\section*{Wafer curvature from the Bragg peak shift, and the stress in a film}

A stressed film bends its substrate, the bending tilts the lattice planes, and the tilt moves a Bragg peak. The seven problems below turn this chain into a measurement of film stress. At each prompt marked \emph{Predict}, settle on an answer before reading on.

\textbf{Conventions.} A substrate of thickness $t_s$ carries a film of thickness $t_f$. The origin lies at the centre of the substrate's midplane, and $z$ points along the normal towards the film. Tensile stress is positive. The lattice planes parallel to the surface are displaced in height by
\begin{equation}
w(x,y)=\frac{\kappa}{2}\,(x^2+y^2),\qquad \kappa=\frac{1}{R}.
\label{eq:shape}
\end{equation}
The curvature $\kappa$ and the radius $R$ carry a sign: they are positive when the wafer is concave, like a bowl, as seen from the film side. Angles in formulas are in radians.

\textbf{Premises.} Slopes are small, and we work to first order in $\kappa x$. Elasticity is linear, with linearised strains and a deflection small compared with $t_s$. The film is perfectly bonded, laterally uniform and equally stressed in all directions of the plane. The wafer is much wider than it is thick, and no external load acts on it. Its free edge is represented by zero net force and zero net moment per unit length.

\subsection*{Problem 1. The peak shift}

A narrow, parallel beam of wavelength $\lambda$ travels in the $xz$ plane towards $+x$ and descends on the film side at an angle $\omega$ to the $x$ axis. It strikes the wafer at $x=0$. The wafer is then translated by $X$ along $+x$ while the beam stays fixed. Find the angle $\omega(X)$ at which the substrate planes parallel to the surface reflect. Take their spacing $d$ to be independent of $x$, and leave out refraction.

\textbf{Solution.} At position $x$ the planes are inclined by $\varphi=\partial w/\partial x=\kappa x$. In $(x,z)$ components the incident wave vector and the local reciprocal lattice vector are
\begin{equation}
\mathbf{k}=\frac{2\pi}{\lambda}(\cos\omega,\,-\sin\omega),\qquad
\mathbf{G}=\frac{2\pi}{d}(-\sin\varphi,\,\cos\varphi).
\end{equation}

\emph{Predict.} Bending has turned $\mathbf{G}$ without changing its length. Which must be readjusted, the scattering angle or $\omega$?

Elastic scattering requires $|\mathbf{k}+\mathbf{G}|=|\mathbf{k}|$, that is, $2\,\mathbf{k}\cdot\mathbf{G}+G^2=0$. Since $\mathbf{k}\cdot\mathbf{G}=-(4\pi^2/\lambda d)\sin(\omega+\varphi)$, this gives
\begin{equation}
\sin(\omega+\varphi)=\frac{\lambda}{2d}\equiv\sin\theta_B .
\label{eq:bragg}
\end{equation}
The scattering angle $2\theta_B$ is fixed by $\lambda$ and $d$ and stays the same. The peak of the rocking curve, the scan of $\omega$ at fixed scattering angle, moves to $\omega=\theta_B-\varphi$.

\emph{Predict.} After the wafer has moved by $+X$, which of its points lies in the beam?

It is the point $x=-X$, where $\varphi=-\kappa X$. The height $\kappa X^2/2$ of that point displaces the spot further, but the resulting change of $\varphi$ is of second order in $\kappa X$. To first order, therefore,
\begin{equation}
\omega(X)=\theta_B+\kappa X,\qquad \Delta\omega=\frac{\Delta X}{R}.
\label{eq:shift}
\end{equation}
A constant error in the zero of $\omega$ drops out of $\Delta\omega$. A peak angle that rises with $X$ means a concave wafer, and one that falls means a convex wafer.

\subsection*{Problem 2. The biaxial modulus}

A crystal of trigonal class $\bar{3}m$ has its threefold axis along $z$ and a twofold axis along $x$. It is given equal strains $\varepsilon_1=\varepsilon_2=\varepsilon$ in the plane, without in-plane shear, and the faces normal to $z$ are free. Find the biaxial modulus $M$, the ratio of in-plane stress to $\varepsilon$. Specialise to a cubic (001) plate and to an isotropic plate.

\textbf{Solution.} In Voigt notation ($1=xx$, $2=yy$, $3=zz$, $4=yz$, with engineering shear strains), Hooke's law reads
\begin{equation}
\begin{array}{l}
\sigma_1=C_{11}\varepsilon_1+C_{12}\varepsilon_2+C_{13}\varepsilon_3+C_{14}\varepsilon_4,\\
\sigma_2=C_{12}\varepsilon_1+C_{11}\varepsilon_2+C_{13}\varepsilon_3-C_{14}\varepsilon_4,\\
\sigma_3=C_{13}(\varepsilon_1+\varepsilon_2)+C_{33}\varepsilon_3,\\
\sigma_4=C_{14}(\varepsilon_1-\varepsilon_2)+C_{44}\varepsilon_4.
\end{array}
\end{equation}
The $xz$ and $xy$ components form a separate block and vanish here.

\emph{Predict.} Will $C_{14}$ appear in $M$?

The free faces require $\sigma_3=\sigma_4=0$. With $\varepsilon_1=\varepsilon_2$ the second condition gives $\varepsilon_4=0$, so $C_{14}$ drops out. The first gives
\begin{equation}
\varepsilon_3=-\frac{2C_{13}}{C_{33}}\,\varepsilon .
\label{eq:normal}
\end{equation}
Substitution yields $\sigma_1=\sigma_2=M\varepsilon$. Written with the compliances $s_{ij}$, the same state obeys $\varepsilon=(s_{11}+s_{12})\sigma_1$, so
\begin{equation}
M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}=\frac{1}{s_{11}+s_{12}}.
\label{eq:modulus}
\end{equation}
A hexagonal plate with its $c$ axis along $z$ is the case $C_{14}=0$ and has the same formula. For cubic (001), set also $C_{13}=C_{12}$ and $C_{33}=C_{11}$, which gives $M=C_{11}+C_{12}-2C_{12}^2/C_{11}$. For an isotropic plate with Young's modulus $E$ and Poisson's ratio $\nu$, the compliances $s_{11}=1/E$ and $s_{12}=-\nu/E$ give $M=E/(1-\nu)$.

\subsection*{Problem 3. The strain in the bent substrate}

An initially flat substrate of the kind treated in Problem 2 has biaxial modulus $M_s$. Show that the displacement
\begin{equation}
u_x=x(\varepsilon_0-\kappa z),\qquad u_y=y(\varepsilon_0-\kappa z),\qquad u_z=w(x,y)+g(z),
\end{equation}
with constant $\varepsilon_0$ and a suitable function $g$, describes an equilibrium state with free faces.

\textbf{Solution.} The $xz$ shear is $\partial u_x/\partial z+\partial u_z/\partial x=-\kappa x+\kappa x=0$. The $yz$ shear vanishes in the same way, and the $xy$ shear vanishes term by term. Both in-plane strains equal
\begin{equation}
\varepsilon(z)=\varepsilon_0-\kappa z .
\label{eq:strain}
\end{equation}
Choose $g'(z)=\varepsilon_3(z)$ as given by (\ref{eq:normal}). Each slice is then in the state of Problem 2, with in-plane stress $M_s\varepsilon(z)$ and no stress on planes normal to $z$. This stress does not depend on $x$ or $y$, so its divergence vanishes and the faces are free.

\emph{Predict.} The strain $\varepsilon_3$ changes the spacing $d$. Does this spoil equation (\ref{eq:shift})?

It does not, because $\varepsilon_3$ varies with depth and is independent of $x$. Differentiating Bragg's law gives the offset
\begin{equation}
\delta\theta_B=-\varepsilon_3\tan\theta_B ,
\label{eq:offset}
\end{equation}
which at each depth is the same for every $X$ and cancels in $\Delta\omega$.

\subsection*{Problem 4. Force and moment balance}

A film with mean stress $\sigma_f$ carries a force $\sigma_f t_f$ per unit width. For $t_f\ll t_s$, treat it as a sheet without bending stiffness at $z=t_s/2$. Find $\sigma_f$ in terms of the curvature, and locate the plane of zero strain.

\textbf{Solution.} The net force on a cross-section vanishes:
\begin{equation}
\int_{-t_s/2}^{t_s/2}M_s\varepsilon(z)\,dz+\sigma_f t_f=M_s t_s\varepsilon_0+\sigma_f t_f=0 .
\end{equation}
Hence $\varepsilon_0=-\sigma_f t_f/(M_s t_s)$, and a tensile film compresses the midplane.

\emph{Predict.} If $t_s$ is doubled at fixed film force, by what factor does the curvature fall?

The net moment about the midplane also vanishes:
\begin{equation}
\int_{-t_s/2}^{t_s/2}M_s\varepsilon(z)\,z\,dz+\sigma_f t_f\,\frac{t_s}{2}
=-\frac{M_s t_s^3}{12}\,\kappa+\sigma_f t_f\,\frac{t_s}{2}=0 .
\end{equation}
The bending stiffness grows as $t_s^3$ and the lever arm as $t_s$, so the factor is 4. Solving for the stress gives Stoney's formula,
\begin{equation}
\sigma_f=\frac{M_s t_s^2}{6\,t_f}\,\kappa=\frac{M_s t_s^2}{6\,R\,t_f}.
\label{eq:stoney}
\end{equation}
It contains no elastic constant of the film. A tensile film makes the wafer concave, and a compressive film makes it convex.

Eliminating $\sigma_f$ gives $\varepsilon_0=-\kappa t_s/6$. By (\ref{eq:strain}) the strain vanishes at $z=-t_s/6$, two thirds of the substrate thickness below the interface. At the top of the substrate,
\begin{equation}
\varepsilon=-\frac{2}{3}\,\kappa t_s,\qquad
\varepsilon_3=\frac{4C_{13}}{3C_{33}}\,\kappa t_s .
\label{eq:top}
\end{equation}

If the planes of the bare substrate already have a curvature $\kappa_0$, measure displacements from that state. The equations are linear, so the displacement of Problem 3 adds to the initial shape. In the elastic results, $\kappa$ is then replaced by $\Delta\kappa=\kappa-\kappa_0$.

\subsection*{Problem 5. A film of finite thickness}

Let the film have biaxial modulus $M_f$ and stress $M_f[\varepsilon_m+\varepsilon(z)]$, where the mismatch strain $\varepsilon_m$ is uniform. Find the mean film stress without taking $t_f\ll t_s$. Bound $M_f$ for a hexagonal film whose $c$ axis lies along $z$ and whose $C_{11}$ is known.

\textbf{Solution.} Perfect bonding continues the strain (\ref{eq:strain}) into the film. With the film's centre at $z_f=(t_s+t_f)/2$, its stress can be written as $\sigma_f-M_f\kappa(z-z_f)$.

\emph{Predict.} The film now has a longer lever arm and a bending stiffness of its own. Which enters at lower order in $t_f/t_s$?

Integrating the film stress times $z$ over the film gives $\sigma_f t_f z_f-M_f\kappa t_f^3/12$. The moment balance becomes
\begin{equation}
\sigma_f t_f\,\frac{t_s+t_f}{2}=\frac{\kappa}{12}\left(M_s t_s^3+M_f t_f^3\right).
\end{equation}
With $\eta=t_f/t_s$ and $m=M_f/M_s$,
\begin{equation}
\sigma_f=\frac{M_s t_s^2\,\kappa}{6\,t_f}\;\frac{1+m\eta^3}{1+\eta}.
\label{eq:finite}
\end{equation}
The lever arm enters at first order in $\eta$ and the film's stiffness at third order. Stoney's formula follows when $\eta\ll1$ and $m\eta^3\ll1$.

The elastic energy of a stable crystal is positive for every nonzero strain. Applied to a strain $\varepsilon_3$ alone, to the shear $\varepsilon_1=-\varepsilon_2$ and to the state of Problem 2, this requires $C_{33}>0$, $C_{12}<C_{11}$ and $M_f>0$. Equation (\ref{eq:modulus}) then gives
\begin{equation}
0<M_f<2C_{11}^{\mathrm{film}} .
\label{eq:bound}
\end{equation}

\subsection*{Problem 6. The curvature of GaN on sapphire}

A sapphire wafer, $430\,\mu$m thick and $50$\,mm in diameter, carries $2\,\mu$m of hexagonal GaN. Both crystals have their $c$ axis along $z$. The sapphire peak of sixth order along $c$ is recorded with X-rays of wavelength $1.5406$\,\AA{} before and after deposition, at the same temperature. The stage positions are $X_j=jp$, with $p=10$\,mm. The table holds readings made up for this exercise, in milliradians from an arbitrary zero for each series. Each has an independent standard error $\delta\omega=0.01$\,mrad.

\begin{center}
\begin{tabular}{rrr}
$j$ & $\omega_j$, bare & $\omega_j$, coated\\
\hline
$-2$ & $0.36$ & $1.71$\\
$-1$ & $0.27$ & $1.02$\\
$0$ & $0.21$ & $0.30$\\
$1$ & $0.12$ & $-0.39$\\
$2$ & $0.04$ & $-1.09$
\end{tabular}
\end{center}

Find the Bragg angle and the change of curvature with its standard error. Use the compiled lattice constant $c=12.991$\,\AA{} (Lallet 2009).

\textbf{Solution.} The spacing is $d=c/6=2.165$\,\AA, and (\ref{eq:bragg}) gives $\theta_B=20.84$ degrees.

\emph{Predict.} Read the last column from top to bottom. Is the coated wafer concave or convex?

The peak angle falls as $X$ rises, so the wafer is convex. By (\ref{eq:shift}) the curvature is the slope of $\omega$ against $X$. Since $\sum_j j=0$ and $\sum_j j^2=10$, the least-squares slope is
\begin{equation}
\kappa=\frac{1}{10\,p}\sum_{j=-2}^{2}j\,\omega_j .
\end{equation}
The bare wafer has $\kappa_0=-0.0079\,\mathrm{m}^{-1}$. The coated wafer has $\kappa=-0.0701\,\mathrm{m}^{-1}$, or $R=-14.3$\,m. The film therefore causes the change $\Delta\kappa=-0.0622\,\mathrm{m}^{-1}$.

Each slope has variance $(\delta\omega)^2/(10p^2)$, and the two variances add. The standard error of $\Delta\kappa$ is thus $\delta\omega/(\sqrt{5}\,p)=0.00045\,\mathrm{m}^{-1}$.

By (\ref{eq:shape}) the rim of the coated wafer lies $21.9\,\mu$m below its centre. This is less than a tenth of $t_s$, in keeping with the premise of small deflection.

The plot below shows the two series of made-up readings against the stage position $X$, with their least-squares lines of slope $\kappa_0$ and $\kappa$. Both lines fall, so the lattice planes are already convex before deposition, and the film multiplies their curvature by 8.9. Since each series has its own arbitrary zero of $\omega$, only the slopes matter, and the point where the lines cross has no meaning.

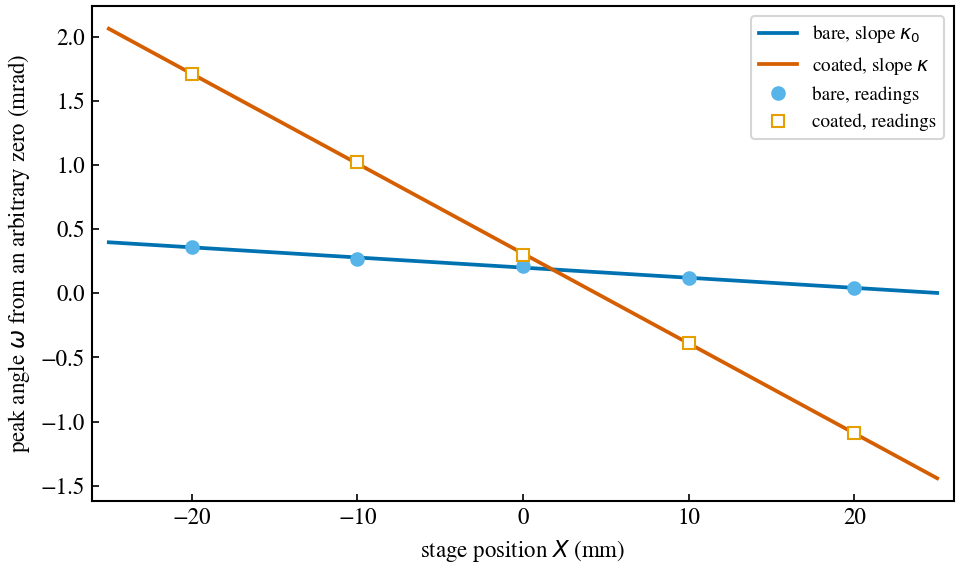

\subsection*{Problem 7. The stress in the GaN film}

Find the film stress for the wafer of Problem 6, the strain offset of the Bragg angle at the top of the substrate, and the correction for finite film thickness. Sapphire has class $\bar{3}m$, with compiled values $C_{11}=497.4$\,GPa (Liu 2023) and $C_{12}=162.8$\,GPa, $C_{13}=116$\,GPa, $C_{33}=500.9$\,GPa (Oses 2018). For hexagonal GaN the compiled value is $C_{11}=390$\,GPa (Oses 2018). Take all of them to apply at the temperature of the readings.

\textbf{Solution.} Equation (\ref{eq:modulus}) gives $M_s=606$\,GPa. Combining (\ref{eq:shift}) and (\ref{eq:stoney}), with the initial curvature subtracted, we obtain
\begin{equation}
\sigma_f=\frac{M_s t_s^2}{6\,t_f}
\left[\left(\frac{d\omega}{dX}\right)_{\mathrm{coated}}-\left(\frac{d\omega}{dX}\right)_{\mathrm{bare}}\right].
\end{equation}
The prefactor is $9.34$\,GPa\,m, so $\sigma_f=-581$\,MPa. The angle readings contribute a standard error of $4.2$\,MPa. Leaving out the bare-wafer series would overstate the magnitude of the stress by $13$\,\%.

\emph{Predict.} The film is compressed. Does the Bragg angle of the sapphire just beneath it rise or fall?

By (\ref{eq:top}) with $\Delta\kappa<0$, the top of the substrate is stretched in the plane and contracted along $z$, so the angle rises. Equation (\ref{eq:offset}) gives $\delta\theta_B=3.1\,\mu$rad. This is less than a hundredth of the shift $4p\,|\Delta\kappa|=2.49$\,mrad that the film produces across the scan.

\emph{Predict.} Is the unknown biaxial modulus of the film needed for the thickness correction at this precision?

Here $\eta=0.465$\,\%. By (\ref{eq:bound}), $m$ has the upper bound $1.29$, which bounds $m\eta^3$ at $0.13$ parts per million, so the film's modulus is not needed. The remaining factor $1/(1+\eta)$ in (\ref{eq:finite}) lowers the magnitude of the stress by $2.7$\,MPa, which is less than the standard error from the readings. For these readings the GaN film carries a compressive mean stress of magnitude $0.58$\,GPa.